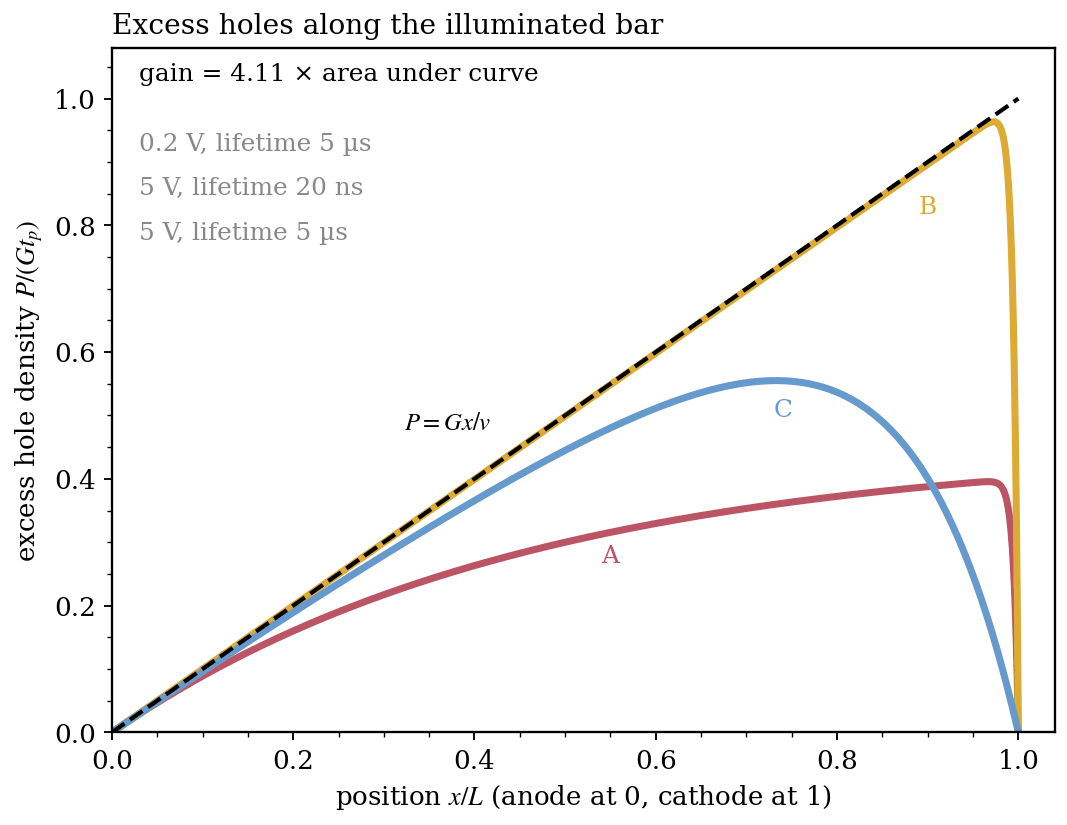

A photoconductor can pass more than one electron round the circuit per absorbed photon, because each hole left in the bar keeps an extra electron flowing. For a detector designer, the practical question is how much of this gain voltage can buy.

The curves are calculated for a uniformly lit, 100 µm n-type bar with silicon-like, constant mobilities, weak light and contacts that absorb every arriving hole. Density is measured in units of $Gt_p$: generation rate times the holes' transit time. No curve rises above the dashed line, where holes only drift. The triangle beneath it therefore caps the gain at $4.11\times\tfrac12\approx2.06$.

The cap exists because doubling the voltage doubles the electrons' speed but halves $t_p$, and with it the time a hole can stay. Find the curve that almost fills the triangle. More voltage can win back little more than the sliver missing at its cathode end, while the dark current keeps growing in proportion to voltage. The other 5 V curve bends away from the line along the whole bar: its holes recombine on the way, so a longer lifetime would help there.

The cap is also a diagnostic. A measured gain well above it would mean that an assumption has failed; holes held in traps are one candidate.